# Two-centre model of the $V_k$ centre: Cl$_2^-$ in KCl

## Question

A hole in KCl is shared by two neighbouring chloride ions, which form a Cl$_2^-$ unit, the $V_k$ centre. The hole hops between the two ions with amplitude $t_0+\gamma u$, where $u$ is the shortening of their separation. The shortening costs the elastic energy $Ku^2/2$. The constants $t_0$, $\gamma$ and $K$ are positive.

Find the equilibrium shortening, the energy of the dimer, the condition for its stability against a free hole, and the energy and polarisation of its $\sigma$–$\sigma$ absorption. Give two independent derivations and state what each assumes.

## Answer in brief

$$u_*=\frac{\gamma}{K},\qquad E_*=-t_0-\frac{1}{2}\frac{\gamma^2}{K},\qquad \hbar\omega_{\rm abs}=2\left(t_0+\frac{\gamma^2}{K}\right).$$

The dimer is stable if $t_0+\frac{1}{2}\gamma^2/K>B$, where $B$ is half the width of the hole band. The absorption is polarised along the Cl–Cl axis.

## Conventions and common premises (4 marks)

**Geometry.** The anions of rock-salt KCl form a face-centred cubic lattice with lattice constant $a$. Nearest anions are $R_0=a/\sqrt2$ apart along a $\langle110\rangle$ direction. The separation in the dimer is $R=R_0-u$, so $u>0$ means contraction.

**Orbitals.** Let $z$ be the dimer axis. Each ion contributes one $p_z$ orbital, $|A\rangle$ or $|B\rangle$, with both positive lobes pointing towards $+z$. The two orbitals are taken as orthonormal. Their combinations are

$$|\pm\rangle=\frac{|A\rangle\pm|B\rangle}{\sqrt2}.$$

Inversion through the bond centre sends $|A\rangle$ to $-|B\rangle$ and $|B\rangle$ to $-|A\rangle$. Hence $|+\rangle$ is odd and is the $\sigma_u$ orbital, while $|-\rangle$ is even and is the $\sigma_g$ orbital. In $|+\rangle$ lobes of opposite sign face each other, so it is the antibonding orbital and has the higher electron energy.

**Hole energies.** The hole Hamiltonian is minus the electron Hamiltonian. The hole therefore has its lowest energy in the antibonding orbital $\sigma_u$, and its hopping term is $-(t_0+\gamma u)$ with $t_0+\gamma u>0$ at $u=0$. The energy zero is a hole on one anion of the undistorted lattice with hopping switched off.

**The free hole.** The competing state is a hole at the bottom of its band, spread over so many anions that no bond is distorted. Its energy follows from the same $\sigma$ hopping $t_0$ between all nearest anions, with other hoppings set to zero. A bond with unit vector $\mathbf n$ couples the orbitals $p_i$ and $p_j$ by $-t_0n_in_j$. Put $\theta_i=k_ia/2$, $c_i=\cos\theta_i$ and $s_i=\sin\theta_i$. Summing over the twelve neighbours gives

$$H_{xx}=-2t_0c_x(c_y+c_z),\qquad H_{xy}=2t_0s_xs_y,$$

and the other elements by permuting the axes.

By Gershgorin's theorem, no eigenvalue exceeds in magnitude the largest sum of absolute values along a row. For the first row this sum is at most

$$2t_0\big[(|c_xc_y|+|s_xs_y|)+(|c_xc_z|+|s_xs_z|)\big]\le4t_0,$$

because each round bracket is the scalar product of two unit vectors. The other rows follow by permutation. Both limits are reached:

- At $\mathbf k=0$ the matrix is $-4t_0$ times the unit matrix.
- At $\theta_x=\theta_y=\theta_z=\pi/2$ the vector $(1,1,1)$ has the eigenvalue $+4t_0$.

The band is thus centred on the energy zero, its half width is $B=4t_0$, and the free hole has the energy $-B$.

**Stability** means here that the relaxed dimer has a lower energy than this free hole.

## Derivation 1: static ions and energy curves (6 marks)

**Step 1. Diagonalise at fixed $u$.** In the basis $|A\rangle,|B\rangle$,

$$H(u)=\frac{Ku^2}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}-(t_0+\gamma u)\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The eigenvectors are $|\pm\rangle$, with energies

$$E_\pm(u)=\frac{Ku^2}{2}\mp(t_0+\gamma u).$$

**Step 2. Minimise.** The condition $dE_+/du=Ku-\gamma=0$ gives $u_*=\gamma/K$. The second derivative is $K>0$, so this is a minimum. Its energy is

$$E_*=\frac{1}{2}\frac{\gamma^2}{K}-t_0-\frac{\gamma^2}{K}=-t_0-\frac{1}{2}\frac{\gamma^2}{K}.$$

The other curve, $E_-$, has its minimum at $u=-\gamma/K$ with energy $t_0-\frac{1}{2}\gamma^2/K$. This lies higher by $2t_0$, so $E_*$ is the lowest energy of the two-site model.

**Step 3. Compare with the free hole.** The dimer is stable if $E_*<-B$, which is

$$t_0+\frac{1}{2}\frac{\gamma^2}{K}>B.$$

With $B=4t_0$ this becomes $\frac{1}{2}\gamma^2/K>3t_0$. The relaxation energy must pay for the band energy that the hole gives up by staying on one pair.

**Step 4. Absorption energy.** The ions keep their positions during the transition (Franck–Condon principle). The photon energy is the gap between the curves at $u_*$:

$$\hbar\omega_{\rm abs}=E_-(u_*)-E_+(u_*)=2(t_0+\gamma u_*)=2\left(t_0+\frac{\gamma^2}{K}\right).$$

The elastic energy is the same in both states and cancels. For this reason the result exceeds $2|E_*|$ by $\gamma^2/K$.

**Step 5. Polarisation.** Represent the hole position by the positions of the two ions, $z=+R/2$ on $A$ and $z=-R/2$ on $B$, with $x=y=0$ on both. Then

$$\langle-|z|+\rangle=\frac12\left(\frac R2+\frac R2\right)=\frac R2,\qquad \langle-|x|+\rangle=\langle-|y|+\rangle=0.$$

Light with its electric field along the dimer axis is absorbed, with transition dipole $eR/2$. Light polarised across the axis is not.

**Naming the transition.** The hole goes from $\sigma_u$ to $\sigma_g$. In electron language, an electron is promoted from the filled $\sigma_g$ orbital into the half-filled $\sigma_u$ orbital. The terms are $^2\Sigma_u^+\to{}^2\Sigma_g^+$.

## Derivation 2: quantum oscillator and spectral moments (7 marks)

This route treats the separation as a quantum variable.

**Step 1. Hamiltonian and symmetry.** Let $\mu$ be the reduced mass of the pair, $p$ the momentum conjugate to $u$, and $\Pi$ the operator that exchanges $|A\rangle$ and $|B\rangle$. Then

$$H=\frac{p^2}{2\mu}+\frac{Ku^2}{2}-(t_0+\gamma u)\Pi .$$

Since $\Pi$ commutes with $H$ and $\Pi^2=1$, the eigenstates can be sorted by $\Pi=s=\pm1$. The value $s=+1$ belongs to $\sigma_u$ and $s=-1$ to $\sigma_g$.

**Step 2. Complete the square.** For given $s$,

$$H_s=\frac{p^2}{2\mu}+\frac K2\left(u-\frac{s\gamma}{K}\right)^2-st_0-\frac{1}{2}\frac{\gamma^2}{K}.$$

This is a displaced harmonic oscillator with $\omega=\sqrt{K/\mu}$, so

$$E_{s,n}=-st_0-\frac{1}{2}\frac{\gamma^2}{K}+\hbar\omega\left(n+\frac12\right),\qquad n=0,1,2,\dots$$

The ground state has $s=+1$ and $n=0$. In it the mean shortening is $\langle u\rangle=\gamma/K$, and its energy is $-t_0-\frac{1}{2}\gamma^2/K$ plus the zero-point energy $\hbar\omega/2$.

**Step 3. Stability.** With the free hole the same oscillator is undisplaced and has the same zero-point energy, so the total is $-B+\hbar\omega/2$. The zero-point terms cancel in the comparison, and the dimer is lower if $t_0+\frac{1}{2}\gamma^2/K>B$.

**Step 4. Selection rule.** Reflection $x\to-x$ leaves both $\sigma$ orbitals unchanged but reverses the operator $x$. The matrix element of $x$ therefore equals its own negative and vanishes. The same holds for $y$. Along the axis, the dipole operator is $(eR/2)Z$ with $Z=|A\rangle\langle A|-|B\rangle\langle B|$. Because $\Pi Z\Pi=-Z$, it connects $s=+1$ with $s=-1$, and $Z|+\rangle=|-\rangle$ shows that the element is not zero. The absorption is axis-polarised.

**Step 5. Mean absorption energy.** Hold the factor $R$ in the dipole at its mean value $R_0-\gamma/K$ (Condon approximation). Let $\phi_0$ be the oscillator ground state for $s=+1$ and $\chi_n$ the oscillator states for $s=-1$. At zero temperature the line $n$ has the relative dipole strength $|\langle\chi_n|\phi_0\rangle|^2$. These strengths add up to 1, since the $\chi_n$ are complete. Their mean energy is

$$\sum_n|\langle\chi_n|\phi_0\rangle|^2(E_{-,n}-E_{+,0})=\langle\phi_0|H_--H_+|\phi_0\rangle .$$

In the difference the kinetic and elastic terms cancel, leaving $H_--H_+=2(t_0+\gamma u)$. Hence

$$\hbar\omega_{\rm abs}=2\left(t_0+\gamma\langle u\rangle\right)=2\left(t_0+\frac{\gamma^2}{K}\right).$$

**Step 6. Width.** Since $(H_--E_{+,0})\phi_0=2(t_0+\gamma u)\phi_0$, the variance of the absorption energy is $4\gamma^2$ times the variance of $u$. The latter is $\frac{1}{2}\hbar\omega/K$ in the oscillator ground state. The standard deviation of the band is therefore

$$\Delta=\gamma\sqrt{\frac{2\hbar\omega}{K}}.$$

## Numerical illustration (3 marks)

The lattice constant of KCl is $a=$ 6.29 Å at 300 K (compiled value, Wikipedia). The model parameters are assumed: $t_0=$ 0.2 eV, $\gamma=$ 1.2 eV/Å and $K=$ 0.8 eV/Å$^2$. The chloride mass is 35.45 amu, and $\mu$ is half of it.

| Quantity | Expression | Value |
|---|---|---|
| Anion separation, undistorted | $R_0=a/\sqrt2$ | 4.45 Å |
| Shortening | $\gamma/K$ | 1.50 Å |
| Separation in the dimer | $R_0-\gamma/K$ | 2.95 Å |
| Dimer energy | $-t_0-\frac{1}{2}\gamma^2/K$ | −1.10 eV |
| Free-hole energy | $-4t_0$ | −0.800 eV |
| Energy gained by trapping | $t_0+\frac{1}{2}\gamma^2/K-B$ | 0.300 eV |
| Absorption energy | $2(t_0+\gamma^2/K)$ | 4.00 eV |
| Vibrational quantum | $\hbar\sqrt{K/\mu}$ | 13.7 meV |
| Standard deviation of the band | $\gamma\sqrt{2\hbar\omega/K}$ | 0.222 eV |

The energy gained is positive, so the dimer is stable for these parameters. With $t_0$ and $K$ kept, stability requires $\gamma>\sqrt{6Kt_0}=$ 0.980 eV/Å. Apart from $R_0$, the entries are results of the model with its assumed parameters.

The lower curve, $E_+(u)$, dips below the free-hole energy $-B$ around its minimum at $u_*=\gamma/K$. Both energy curves $E_\pm(u)$ are plotted against the shortening for $t_0=$ 0.2 eV, $\gamma=$ 1.2 eV/Å and $K=$ 0.8 eV/Å$^2$. Their vertical separation grows with $u$ and at $u_*$ equals the absorption energy of 4.00 eV.

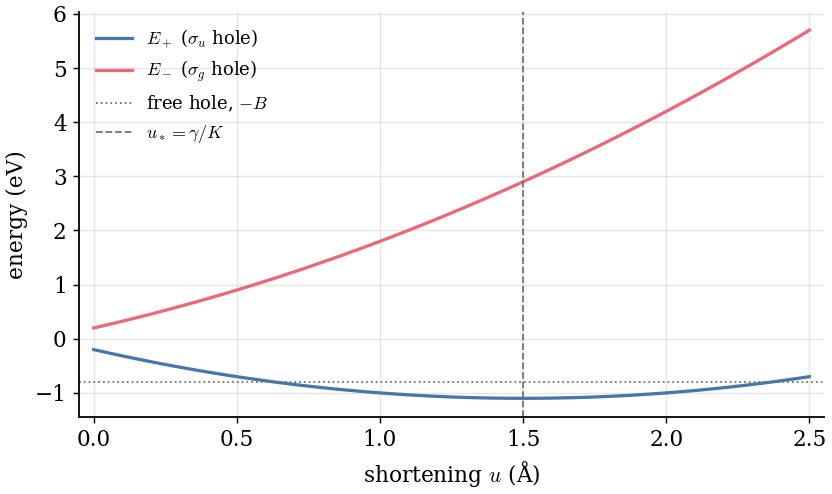

## What each route assumes (4 marks)

**Both routes** assume:

- one $\sigma$ hole on two ions, with orthonormal orbitals and no hopping to other anions while the hole is trapped;
- a hopping linear in $u$ and an elastic energy quadratic in $u$, over the whole range from $u=0$ to $u=\gamma/K$;
- a free hole that leaves the lattice undistorted. The value $B=4t_0$ further assumes equal $\sigma$ hopping between nearest anions and no other hopping.

**Derivation 1** also assumes:

- ions at rest, so that the equilibrium is the minimum of an energy curve;
- a transition at fixed ion positions, which gives one sharp absorption energy.

**Derivation 2** also assumes:

- a single vibrational coordinate with a fixed mass $\mu$, and the same $K$ and $\mu$ with and without the trapped hole;
- zero temperature and a transition dipole independent of $u$;
- that the absorption energy is read as the mean of the dipole-strength distribution.

Derivation 2 needs no separation of hole and ion motion, because $\Pi$ commutes with the full Hamiltonian. The two routes agree on the absorption energy because the gap $2(t_0+\gamma u)$ is linear in $u$: its mean over the zero-point motion equals its value at the mean shortening $\gamma/K$.